A bound level computed on a finite grid carries two errors. A hard wall at the end of the grid squeezes the wavefunction and raises the level by $\delta$. The three-point difference formula underestimates the kinetic energy and lowers it, to leading order by $ch^2$, where $h$ is the grid step and $c$ depends on the state. A sine discrete variable representation (DVR) nearly eliminates the second error but keeps the first. The example is the level $n=2$, counted from zero, of a model Morse well with unit mass in atomic units.

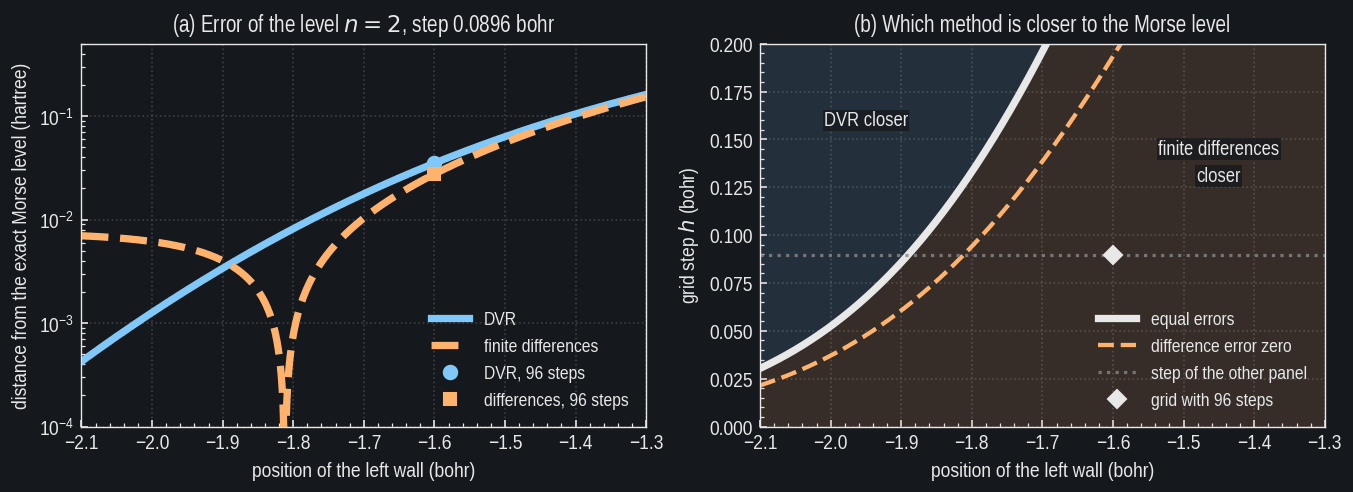

**Signed errors.** With the DVR taken at its converged limit, the errors are

$$\varepsilon_{\mathrm{DVR}}\approx\delta,\qquad \varepsilon_{\mathrm{FD}}\approx\delta-ch^2 .$$

Panel (a) shows only their magnitudes. The finite-difference level lies above the exact one to the right of the orange dip and below it to the left. Where the curves cross, the errors are therefore equal and opposite, and twice the height of the crossing gives $ch^2$. The left end of the orange curve, where little wall error remains, provides a check: its height should be almost the same as that doubled value.

**Finite differences** are closer below the white curve in panel (b), where $ch^2<2\delta$. Their matrix is also tridiagonal, hence cheap to diagonalise. The accuracy gained there comes from cancellation, which makes convergence in $h$ deceptive. On a vertical line at a wall position of −1.9 bohr, refinement from the blue region leads first across the white curve and then to the dashed one, where the error vanishes. Further refinement makes the result worse, as the error climbs back towards $\delta$. The two boundaries differ in height by a factor $\sqrt2$, because equal errors require $ch^2=2\delta$ and zero error requires $ch^2=\delta$. Both were obtained by scaling the difference error as $h^2$ from the step used in panel (a).

**The DVR** is closer above the white curve, with a distant wall or a coarse step. Its kinetic matrix is full, but its remaining error has a single cause and a direct remedy. At the marked 96-step grid it is the less accurate method, though the finite-difference error is still about four fifths as large. Moving the wall from there to −2.1 bohr at unchanged step adds only

$$\frac{0.5}{0.0896}\approx 6$$

grid points. Along the blue curve this lowers the error by nearly two decades; along the orange curve the gain ends at the plateau set by $h$.

**Choice of method.** For the unconfined level, the DVR with a distant wall offers controlled convergence, while finite differences suit inexpensive estimates whose step and wall are varied separately. If the walls belong to the physical problem, $\delta$ is no longer an error, and the map in panel (b) does not apply: the DVR is then the closer method on the marked grid too.

The run behind this took 0.01 s of wall time on one thread of Intel Xeon at 2.6 GHz. The host was shared with other jobs.
